Cube-root doping limit in Si-doped GaN with triply charged gallium vacancies

1. Premises and notation

I consider a uniform GaN crystal at its growth temperature T and at fixed pressure. I take its volume to be unchanged by defects, so that the Gibbs energy can be counted per unit volume. I write N_D for the density of Si atoms, n for the density of conduction electrons, v = [V_Ga³⁻] for the density of triply negative gallium vacancies and N_s for the density of Ga lattice sites. The conduction band edge is E_c, the Fermi level is E_F, Boltzmann's constant is k, and η = (E_F − E_c)/kT is the reduced Fermi level. I work from six premises.

(i) The vacancy density is in equilibrium with reservoirs of Ga and N. Their chemical potentials obey μ_Ga + μ_N = μ_GaN, where μ_GaN is the Gibbs energy of the crystal per formula unit. N-rich growth means a high μ_N and therefore a low μ_Ga.

(ii) The Si density is prescribed. Each Si atom occupies a Ga site and is a singly ionised donor.

(iii) Every gallium vacancy has the charge state 3−. The model contains no other compensating defect and no holes.

(iv) The defects are dilute, v ≪ N_s and N_D ≪ N_s. They do not interact, form no pairs and do not shift the band edge.

(v) The electrons occupy one isotropic parabolic band of mass m, with spin degeneracy two, and obey Boltzmann statistics, which requires e^η ≪ 1.

(vi) The crystal is electrically neutral.

2. Free energy of the electrons

By premise (v) the density of states per unit volume above the band edge is (1/2π²)(2m/ħ²)^(3/2)(E − E_c)^(1/2), and a state of energy E is occupied with probability exp[−(E − E_F)/kT]. I multiply the two and integrate over energy, substituting w = (E − E_c)/kT:

n = (1/2π²)(2mkT/ħ²)^(3/2) e^η ∫₀^∞ w^(1/2) e^(−w) dw.

The integral equals √π/2, so

n = N_c e^η,   N_c = 2[mkT/(2πħ²)]^(3/2).   (1)

The condition in premise (v) is thus n ≪ N_c. Inverting (1) gives E_F = E_c + kT ln(n/N_c). The Fermi level is the derivative of the electronic free energy density f_e with respect to n at fixed temperature, so I integrate it from an empty band up to the density n:

f_e = nE_c + kT[n ln(n/N_c) − n].   (2)

3. Free energy of the vacancies

I define ΔG as the Gibbs energy of a crystal with one V_Ga³⁻ on a specified site minus that of the perfect crystal. It includes the energy of the three added electrons, the change in vibrational free energy and the entropy of any internal degeneracy of the defect. It excludes the entropy of choosing the site. The removed Ga atom goes to its reservoir, which adds μ_Ga. Since the vacancies do not interact, their contribution before the choice of sites is v(ΔG + μ_Ga).

For the choice of sites I distribute the vacancies at random over the Ga sublattice, leaving the sites taken by Si out of the count because N_D ≪ N_s. With the vacant fraction z = v/N_s, Stirling's formula applied to the binomial number of arrangements gives the entropy density

−kN_s[z ln z + (1 − z) ln(1 − z)].

The expansion −(1 − z) ln(1 − z) = z − z²/2 + … lets me keep the first term for z ≪ 1. The entropy density is then k[v − v ln(v/N_s)], and subtracting T times this from the previous contribution gives

f_v = v(ΔG + μ_Ga) + kT[v ln(v/N_s) − v].   (3)

4. Equilibrium under the neutrality constraint

Each donor carries one positive elementary charge, each electron one negative charge and each vacancy three negative charges. Premises (ii), (iii) and (vi) therefore give

N_D = n + 3v.   (4)

At fixed N_D I can treat v as the single free variable, with n = N_D − 3v and 0 < v < N_D/3. The first term of (2) becomes N_D E_c − 3vE_c. Its first part is a constant, as is the free energy of the Si atoms themselves. Its second part combines with the first term of (3) into vG₀, where

G₀ = ΔG + μ_Ga − 3E_c.   (5)

G₀ is the Gibbs energy needed to send one Ga atom to the reservoir and to move three electrons from the band edge into the vacancy. A shift of the zero of electron energy changes ΔG and 3E_c equally, so G₀ does not depend on that zero. Apart from constants, the total free energy density is

f(v) = vG₀ + kT[v ln(v/N_s) − v] + kT[n ln(n/N_c) − n].   (6)

I differentiate, using dn/dv = −3:

f′(v) = G₀ + kT ln(v/N_s) − 3kT ln(n/N_c),
f″(v) = kT(1/v + 9/n).   (7)

The second derivative is positive throughout the allowed interval. The first derivative tends to −∞ as v → 0, and to +∞ as v → N_D/3, where n → 0. Hence f′ has one zero, and that zero is the minimum of f. Setting f′ = 0 and exponentiating, I obtain

v = A n³,   A = (N_s/N_c³) exp(−G₀/kT).   (8)

This is the mass-action law of the reaction Ga_Ga + 3e⁻ ⇌ V_Ga³⁻ + Ga(reservoir), in which Ga_Ga is a Ga atom on its own site. The exponent of n is the number of electrons bound by each vacancy. The coefficient A has the dimension of length to the sixth power; it depends on temperature and on the reservoirs, and by premise (iv) it is independent of N_D.

Using (1) to replace n by the Fermi level, I can also write (8) as

v = N_s exp(−G_f/kT),   G_f = G₀ − 3(E_F − E_c).   (9)

G_f is the formation energy of the vacancy at the actual Fermi level, and it falls three times as fast as E_F rises. Diluteness is the condition exp(−G_f/kT) ≪ 1. It places no restriction on the sign of G₀, provided that E_F lies far enough below the band edge.

5. The cubic equation and its solution

Inserting (8) into (4) gives the relation between doping and electron density:

N_D = n + 3An³.   (10)

The two terms on the right are equal when 3An² = 1. This defines the crossover density

n* = (3·A)^(−1/2).

At n = n* the vacancies bind as many electrons as remain in the band, and N_D = 2n*. I divide (10) by n* and set x = n/n* and y = N_D/n*. Because 3An*² = 1, the parameters drop out:

x + x³ = y.   (11)

The left side has the derivative 1 + 3x² > 0 and runs from −∞ to +∞. Each y therefore has one real root, which is positive for positive y.

To find it I substitute x = (2/√3) sinh ψ and use the identity sinh 3ψ = 3 sinh ψ + 4 sinh³ψ:

x + x³ = (2/√3) sinh ψ + [8/(3√3)] sinh³ψ = [2/(3√3)] sinh 3ψ.

Equation (11) becomes sinh 3ψ = (3√3/2)y. Solving for ψ and restoring the densities gives

n = (2n*/√3) sinh{(1/3) arsinh[3√3 N_D/(2n*)]}.   (12)

This expression holds on both sides of the crossover, for every doping at which premises (i) to (vi) are met.

6. The two limits, with bounds

For light doping I write (11) as x = y − x³. Since x is positive, x < y. Then x³ < y³, which in turn gives x > y − y³. In terms of densities,

1 − (N_D/n*)² < n/N_D < 1.   (13)

For N_D ≪ n* each donor thus supplies one conduction electron, with a fractional loss smaller than (N_D/n*)².

For heavy doping I set u = y^(1/3). From x³ = y − x < y I get the upper bound x < u. For a lower bound I evaluate the left side of (11) at the trial value u − 1/(3u). Its cube is

[u − 1/(3u)]³ = u³ − u + 1/(3u) − 1/(27u³).

Adding the trial value itself cancels the two middle terms and leaves u³ − 1/(27u³), which is less than y = u³. Since the left side of (11) is increasing, the root lies above the trial value:

u − 1/(3u) < x < u.   (14)

I call the density that corresponds to the upper bound n_cr = n*u. Dividing (14) by u gives

1 − (1/3)(n*/N_D)^(2/3) < n/n_cr < 1.   (15)

Both bounds tend to 1 as N_D/n* grows. Moreover n_cr³ = n*²N_D = N_D/(3·A). I have therefore reached the cube-root law: for N_D ≫ n*,

n ≈ n_cr = [N_D/(3·A)]^(1/3) = N_c [N_D/(3N_s)]^(1/3) exp[G₀/(3kT)].   (16)

The last form follows by inserting A from (8). By (15), the relative shortfall 1 − n/n_cr is smaller than a chosen tolerance δ whenever N_D ≥ n*(3δ)^(−3/2). For δ = 0.01 this sufficient condition is N_D ≥ 192 n*.

7. Consequences

Compensation. I define the compensation ratio θ = 3v/N_D, the fraction of the donated electrons that is bound to vacancies. From (4) and (11), θ = 1 − x/y = x²/(1 + x²). Differentiating (11) gives dx/dy = 1/(1 + 3x²), so the logarithmic slope s = d ln n/d ln N_D equals (y/x)(dx/dy) = (1 + x²)/(1 + 3x²). Since 1 + 2θ = (1 + 3x²)/(1 + x²), the two quantities are related by

θ = x²/(1 + x²),   s = 1/(1 + 2θ).   (17)

As the doping rises, θ goes from 0 towards 1 and s falls from 1 towards 1/3, passing through 1/2 at n = n*. The slope stays above 1/3, so n keeps increasing and has no plateau. In the cube-root regime v approaches N_D/3, which means that nearly one vacancy forms for every three Si atoms added.

Cost of doubling n. To replace n by 2n at the same A, equation (10) requires the doping N_D′ = 2n + 24An³. Substituting 3An³ = N_D − n gives

N_D′ = 8N_D − 6n.   (18)

The required factor N_D′/N_D is 2 in the uncompensated limit n → N_D and approaches 8 when n ≪ N_D.

Fermi level. I insert v = θN_D/3 into (9) and solve for E_F:

E_F − E_c = G₀/3 + (kT/3) ln[θN_D/(3N_s)].   (19)

The argument of the logarithm is v/N_s, which is less than 1. The Fermi level therefore stays below E_c + G₀/3, the level at which G_f would vanish. By (1), dE_F/d ln N_D = s kT. A tenfold increase of the doping thus raises E_F by kT ln 10 in the light-doping limit and by (kT/3) ln 10 in the cube-root limit.

Growth conditions. With μ_Ga = μ_GaN − μ_N from premise (i), equation (5) shows that G₀ falls by as much as μ_N rises. At fixed temperature, then, A is proportional to exp(μ_N/kT). To find the response of n, I differentiate (10) at fixed N_D, which gives (1 + 9An²) dn + 3n³ dA = 0. With 3An² = x² this becomes

∂ ln n/∂ ln A = −x²/(1 + 3x²) = −θ/(1 + 2θ).   (20)

Making the growth more N-rich therefore lowers n at any doping, and it lowers the crossover density as n* ∝ exp[−μ_N/(2kT)]. In the cube-root limit the derivative (20) tends to −1/3, so n ∝ exp[−μ_N/(3kT)]. If the nitrogen reservoir is an ideal N₂ gas of partial pressure P, then μ_N equals (kT/2) ln P plus a function of temperature. In that case A ∝ P^(1/2), and the cube-root limit gives n ∝ P^(−1/6).

Cooling. For the crystal after growth I add the premise that cooling changes neither the number of Si donors nor the number and charge of the vacancies. Let n_cold be the electron density after cooling and N_D⁰ the density of donors that have recaptured an electron. Neutrality then reads N_D − N_D⁰ = n_cold + 3v, and comparison with (4) gives n_cold + N_D⁰ = n. The growth value (12) is thus an upper bound on n_cold, and the bound is reached if the donors remain ionised.

8. Range of validity and a wider charge balance

The cube-root law needs N_D ≫ n*, which is met when n_cr ≫ n* because N_D/n* = (n_cr/n*)³. Premise (v) needs n ≪ N_c, which by (15) is met when n_cr ≪ N_c. Together with the other premises, the law therefore holds in the window

n* ≪ n_cr ≪ N_c.   (21)

Such a window exists if n* ≪ N_c, that is, if

3AN_c² = (3N_s/N_c) exp(−G₀/kT) ≫ 1.

This inequality is what I mean by large A.

To evaluate the effect of premises (ii), (iii) and (v) in a given case, I set up a wider balance that admits neutral donors, holes, other vacancy charges and Fermi–Dirac electrons. It keeps premises (i), (iv) and (vi) and the prescribed Si density.

The electron density becomes n = N_c F(η), where F(η) = (2/√π) ∫₀^∞ w^(1/2) dw/[1 + exp(w − η)] is the Fermi–Dirac integral of order 1/2. Equation (9) remains valid, because the minimisation that leads to it involves the band electrons through df_e/dn = E_F, whatever their statistics.

A donor with binding energy E_d and a twofold degenerate neutral state is ionised with probability 1/[1 + 2 exp(η + E_d/kT)]. Holes obeying Boltzmann statistics have the density p = N_v exp(−E_g/kT − η). Here E_g is the gap at the growth temperature, and N_v is given by the formula for N_c in (1) with the hole mass m_h in place of m.

A vacancy that binds j electrons has the term −jE_F in its formation energy, so its density is proportional to exp(jη). Let Δ₃ be the depth below E_c of the Fermi level at which the 3− and 2− states are equally populated, and Δ₂ the corresponding depth for the 2− and 1− states. The density of 2− vacancies is then r₃v and that of 1− vacancies is r₂r₃v, with r₃ = exp(−η − Δ₃/kT) and r₂ = exp(−η − Δ₂/kT). Neutral vacancies carry no charge, and I include no positive ones. Neutrality now reads

N_D/[1 + 2 exp(η + E_d/kT)] + p = N_c F(η) + N_s exp(3η − G₀/kT)(3 + 2r₃ + r₂r₃).   (22)

The left side falls from +∞ to 0 as η increases, while the right side rises from 0 to +∞. Equation (22) therefore has one root, and I denote the electron density N_c F(η) at that root by n_w.

9. Numerical illustration

I take a model of Si-doped GaN grown under N-rich conditions at T = 1300 K, where kT = 0.112 eV. I assume an electron mass of 0.2 times the free electron mass m_e, a Ga site density N_s = 4 × 10²² cm⁻³ and a formation energy at the band edge G₀ = −0.3 eV. All the results below belong to the model with these assumed parameters.

Equation (1) gives N_c = 2.02 × 10¹⁹ cm⁻³, and (8) gives A = 7.02 × 10⁻³⁵ cm⁶. The crossover density is n* = 6.89 × 10¹⁶ cm⁻³. The combination 3AN_c² equals 8.63 × 10⁴, so the condition of large A is met.

For the wider balance (22) I need five more quantities. I obtain E_g from the compiled 300 K gap of GaN, 3.44 eV (listed by Wing 2021), by subtracting an assumed 0.6 eV for the growth temperature, which leaves 2.84 eV. I assume m_h = 1.5 m_e, Δ₃ = 1.5 eV and Δ₂ = 2.0 eV. I model the donor as hydrogenic, with E_d = (m/m_e)E_h/(2ε²), where E_h is the Hartree energy. For ε I take the compiled static dielectric constant of GaN along c at 300 K, 10.4 (Ioffe Institute), and assume it to apply isotropically at T. This gives E_d = 25.2 meV.

In the table, n comes from (12), n_cr from (16), θ and s from (17), and n_w from a numerical solution of (22). All densities are in cm⁻³.

N_D | n | n_cr | θ | s | n_w
10¹⁶ | 9.80 × 10¹⁵ | 3.62 × 10¹⁶ | 0.020 | 0.962 | 9.80 × 10¹⁵
10¹⁷ | 5.83 × 10¹⁶ | 7.80 × 10¹⁶ | 0.417 | 0.545 | 5.80 × 10¹⁶
10¹⁸ | 1.59 × 10¹⁷ | 1.68 × 10¹⁷ | 0.841 | 0.373 | 1.57 × 10¹⁷
10¹⁹ | 3.58 × 10¹⁷ | 3.62 × 10¹⁷ | 0.964 | 0.341 | 3.51 × 10¹⁷
10²⁰ | 7.78 × 10¹⁷ | 7.80 × 10¹⁷ | 0.992 | 0.335 | 7.46 × 10¹⁷

The relative difference between n_w and n is largest in the last row, where it is 4.2 percent. Between the last two rows the mean logarithmic slope is 0.337 from (12) and 0.328 from (22), against the limiting value 1/3.

Compared with its two limits, n = N_D and the cube-root law (16), the full solution (12) lies below both and passes from the first to the second as the Si density rises, here at fixed T = 1300 K and G₀ = −0.3 eV. The bend lies around N_D = 2n* = 1.38 × 10¹⁷ cm⁻³, where the vacancies bind half of the donated electrons. The points are the five tabulated values n_w from the wider balance (22), which follow the curve on both sides of the crossover.

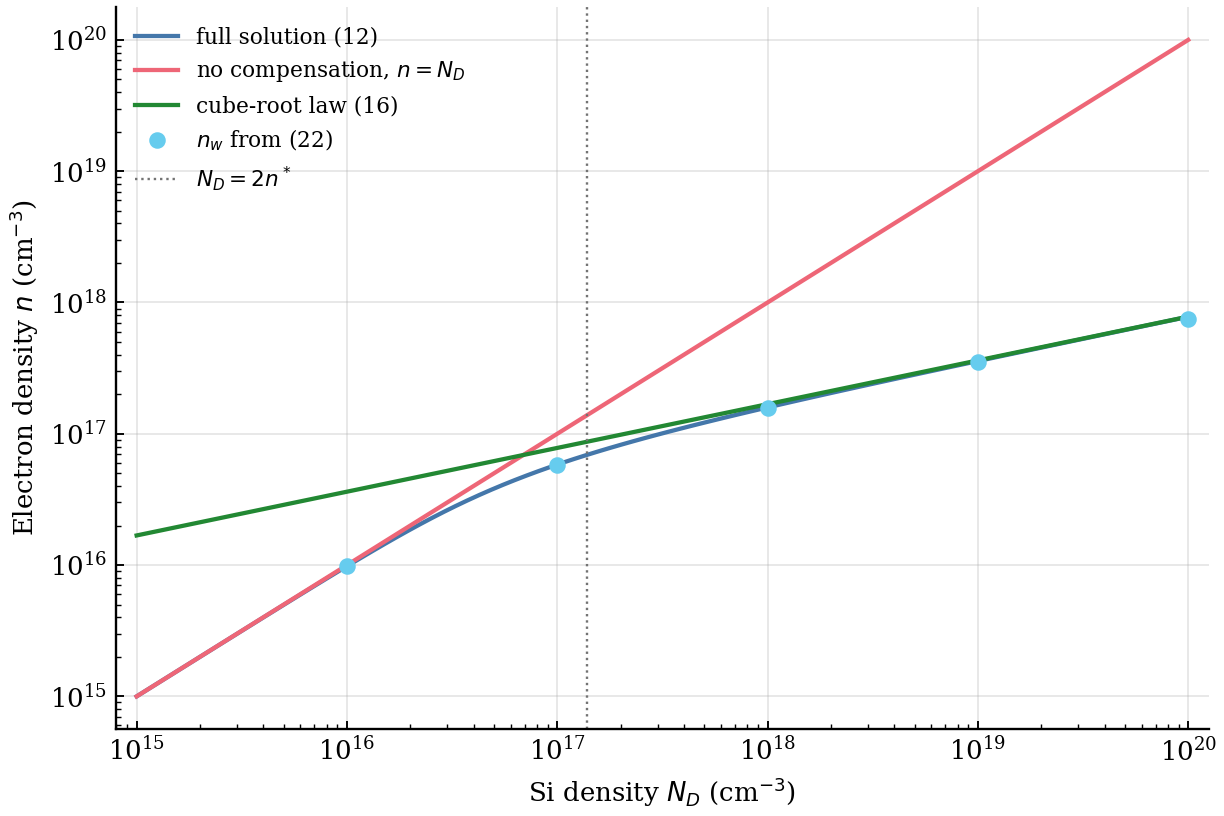

I now follow the row N_D = 10¹⁹ cm⁻³, for which N_D/n* = 145. The electron density lies 1.2 percent below n_cr, within the bound (15). The vacancy density is v = 3.21 × 10¹⁸ cm⁻³, and the vacancies bind 96.4 percent of the donated electrons. By (19) the Fermi level lies 0.452 eV below the band edge, where (9) gives the formation energy G_f = 1.06 eV.

The ratios that premises (iv) and (v) require to be small are v/N_s = 8.0 × 10⁻⁵, N_D/N_s = 2.5 × 10⁻⁴ and n/N_c = 0.018. At the root of (22), the fraction of neutral donors is 4.2 percent, the ratio of holes to electrons is 6.7 × 10⁻⁷, and r₃ = 8.8 × 10⁻⁵. The resulting n_w is 2.0 percent below n.

Starting from this row, lowering μ_N by 0.2 eV at unchanged doping multiplies n by 1.80 according to (12), compared with 1.81 in the cube-root limit. To double n at unchanged growth conditions, from 3.58 × 10¹⁷ to 7.16 × 10¹⁷ cm⁻³, equation (18) requires a Si density of 7.79 × 10¹⁹ cm⁻³, which is 7.79 times the original doping.